# Appendix: Equilibrium error of the Fokker–Planck cluster reduction

## Model and conventions

Dissolving $\{311\}$ defects are modelled as clusters of $n$ self-interstitials with concentration $f_n$. A cluster captures one interstitial at rate $b$ and emits one at rate $a$. Both rates are constant over the sizes considered, and $b/a=$ 0.8, so the mean size drifts downwards. Fluxes are positive towards larger sizes.

The flux between sizes $n$ and $n+1$ is

$$J_{n+1/2}=b f_n-a f_{n+1}. \tag{1}$$

Zero flux gives $f_{n+1}/f_n=b/a$, hence the exact log slope per atom

$$x=\ln\frac{b}{a}. \tag{2}$$

The balance of gains and losses at size $n$ reads

$$\frac{\partial f_n}{\partial t}=b f_{n-1}+a f_{n+1}-(a+b)f_n .$$

In the Kramers–Moyal expansion $f$ becomes a smooth function of $n$, and $f(n\mp1)$ is replaced by $f\mp f'+\tfrac12 f''$. The balance then becomes $\partial f/\partial t=-\partial J/\partial n$ with

$$J=(b-a)f-\frac{a+b}{2}\,f'. \tag{3}$$

Setting this flux to zero gives the Fokker–Planck log slope

$$s=\frac{f'}{f}=\frac{2(b-a)}{b+a}=2\tanh\frac{x}{2}. \tag{4}$$

The slope error is defined as

$$\delta=s-x=2\tanh\frac{x}{2}-x=-\frac{x^3}{12}+O(x^5). \tag{5}$$

Here $x=$ −0.22314 and $s=$ −0.22222. The Fokker–Planck profile falls less steeply than the exact one, and $\delta$ is positive.

Both profiles are set equal at a reference size $n_0$. The barrier for growth by $N$ atoms is the dimensionless quantity

$$W_N=-\ln\frac{f(n_0+N)}{f(n_0)} .$$

For constant $b<a$ it is a linear ramp, and its height refers to the stated span $N$. The question is by what factor the reduction misstates the zero-flux population at the top of an assumed span of $N=$ 200 atoms.

## Wrong attempt

**The following argument is wrong, and so is its answer.**

1. By (5), the slope error per atom has the leading magnitude $\varepsilon=|x|^3/12=$ 0.0926 %.
2. A profile whose log slope is correct to within $\varepsilon$ has populations correct to within the same fraction, so
$$\frac{f_{\rm FP}(n_0+N)}{f_{\rm exact}(n_0+N)}=1+\varepsilon .$$
3. The population at the top of the barrier is therefore too large by 0.0926 %, whatever the span. **(Wrong answer.)**

## The symptom

Let $R_N$ denote the ratio $f_{\rm FP}/f_{\rm exact}$ at size $n_0+N$. With constant rates, each profile changes by the same factor over any two spans of equal length. Two consecutive spans of $N$ atoms therefore require

$$R_{2N}=R_N^2 .$$

The wrong answer assigns $1+\varepsilon$ to both spans. This demands $1+\varepsilon=(1+\varepsilon)^2$, which no positive $\varepsilon$ satisfies. An error that does not depend on the span contradicts the constant rates from which it was derived.

## The faulty line

Line 2 is at fault. The slope error is the change of $\ln R_N$ per added atom, and line 2 uses it as the value of $\ln R_N$ after all $N$ atoms. The error of a single step has been taken for the error of the whole barrier.

## Mended derivation

Repeated use of the exact zero-flux balance gives

$$\frac{f_{\rm exact}(n_0+N)}{f(n_0)}=\left(\frac{b}{a}\right)^N=e^{Nx}.$$

Integration of (4) over the same span gives

$$\frac{f_{\rm FP}(n_0+N)}{f(n_0)}=e^{Ns}.$$

Their quotient is

$$R_N=e^{N\delta}=\exp\!\left[N\left(2\tanh\frac{x}{2}-x\right)\right]. \tag{6}$$

This form satisfies $R_{2N}=R_N^2$. The barriers are $W_{\rm exact}=-Nx$ and $W_{\rm FP}=-Ns$, so the reduction lowers the barrier by

$$W_{\rm exact}-W_{\rm FP}=N\delta. \tag{7}$$

A bound follows for $x<0$. Put $y=|x|/2$, so that $\delta=2(y-\tanh y)$. The function $\tanh y-y+y^3/3$ vanishes at $y=0$ and has the derivative $y^2-\tanh^2y$, which is positive for $y>0$. Hence

$$0<\delta<\frac{|x|^3}{12},\qquad 0<N\delta<\frac{x^2}{12}\,W_{\rm exact}. \tag{8}$$

The relative barrier error stays below $x^2/12$ for every span, while the absolute barrier error grows in proportion to $N$. The population depends exponentially on the absolute error.

## Size of the error

For $b/a=$ 0.8, the slope error is $\delta=$ 9.213 × 10⁻⁴ per atom. Over 200 atoms the exact barrier is 44.63 and the Fokker–Planck barrier is 44.44. The difference is 0.184, or 0.413 % of the exact barrier. By (6), the population at the top is too large by **20.2 %**. The wrong attempt gave 0.0926 %, which understates the excess by a factor of 219.

The table applies (6) to four assumed spans.

| Span $N$ (atoms) | Exact $f(n_0+N)/f(n_0)$ | Fokker–Planck excess (%) |
|---:|---:|---:|
| 50 | 1.43 × 10⁻⁵ | 4.71 |
| 100 | 2.04 × 10⁻¹⁰ | 9.65 |
| 200 | 4.15 × 10⁻²⁰ | 20.2 |
| 400 | 1.72 × 10⁻³⁹ | 44.6 |

The excess reaches a factor of two at $N=\ln 2/\delta=$ 752 atoms.

The rate ratio $b/a$ is varied in the figure, which shows the population excess from (6) for fixed spans of 50, 100, 200 and 400 atoms, together with the wrong attempt's $|x|^3/12$. The excess falls as $b/a$ approaches 1, and at each ratio it grows with the span. The wrong attempt gives a single curve for all spans, which lies below the other four throughout.

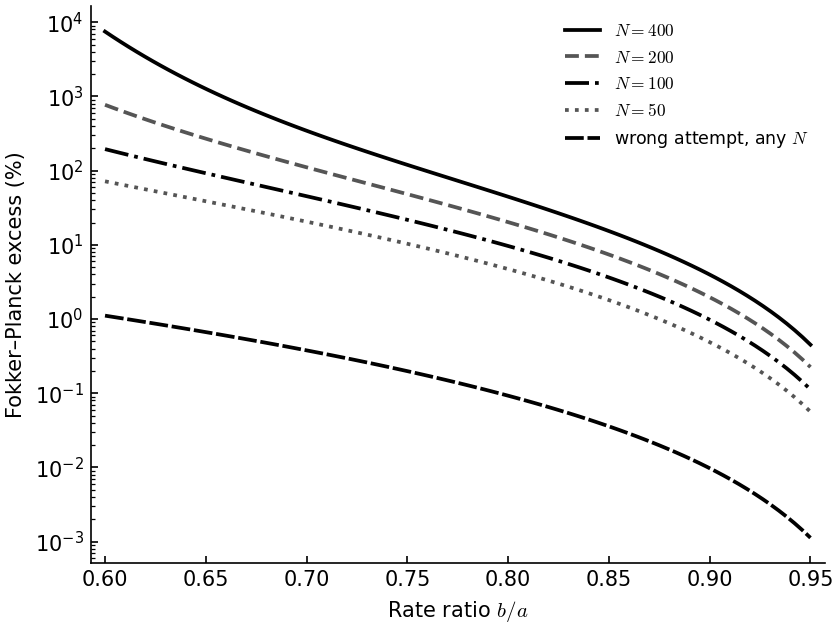

## Consequence for the growth flux

The barrier error also enters the steady flux of clusters that grow against the drift. Hold $f(n_0)=f_0$ and remove clusters on arrival at $n_0+N$, so that $f(n_0+N)=0$. The exact solution of (1) with constant flux is

$$f_{n_0+k}=f_0\,\frac{e^{kx}-e^{Nx}}{1-e^{Nx}},\qquad J_{\rm exact}=(a-b)f_0\,\frac{e^{Nx}}{1-e^{Nx}} .$$

Equation (3) with the same boundary values gives the same expressions with $s$ in place of $x$. Therefore

$$\frac{J_{\rm FP}}{J_{\rm exact}}=e^{N\delta}\,\frac{1-e^{Nx}}{1-e^{Ns}} .$$

For the span of 200 atoms, the reduced model overstates this flux by 20.2 %.

## Restoring the equilibrium slope

The error can be removed from the zero-flux profile by changing the diffusion coefficient in size space. Replace $D=(a+b)/2$ in (3) by

$$D^*=\frac{b-a}{\ln(b/a)} .$$

Zero flux then gives $f'/f=(b-a)/D^*=x$, and $R_N=1$ for every span.

The change affects the spreading of a size distribution. On an unbounded size axis, the original balance gives

$$\frac{d\langle n\rangle}{dt}=b-a,\qquad \frac{d\langle n^2\rangle}{dt}=2(b-a)\langle n\rangle+a+b ,$$

so the variance grows at the rate $a+b=2D$. With the replacement it grows at $2D^*$, and the relative deficit is

$$1-\frac{D^*}{D}=1-\frac{2\tanh(x/2)}{x}=\frac{\delta}{|x|}\qquad(x<0).$$

For $b/a=$ 0.8 this is 0.413 %, the same fraction by which the unmodified reduction lowers the barrier. With constant coefficients and the drift $b-a$ retained, a second-order equation reproduces either the equilibrium slope or the variance growth when $a\neq b$, since the two require different diffusion coefficients.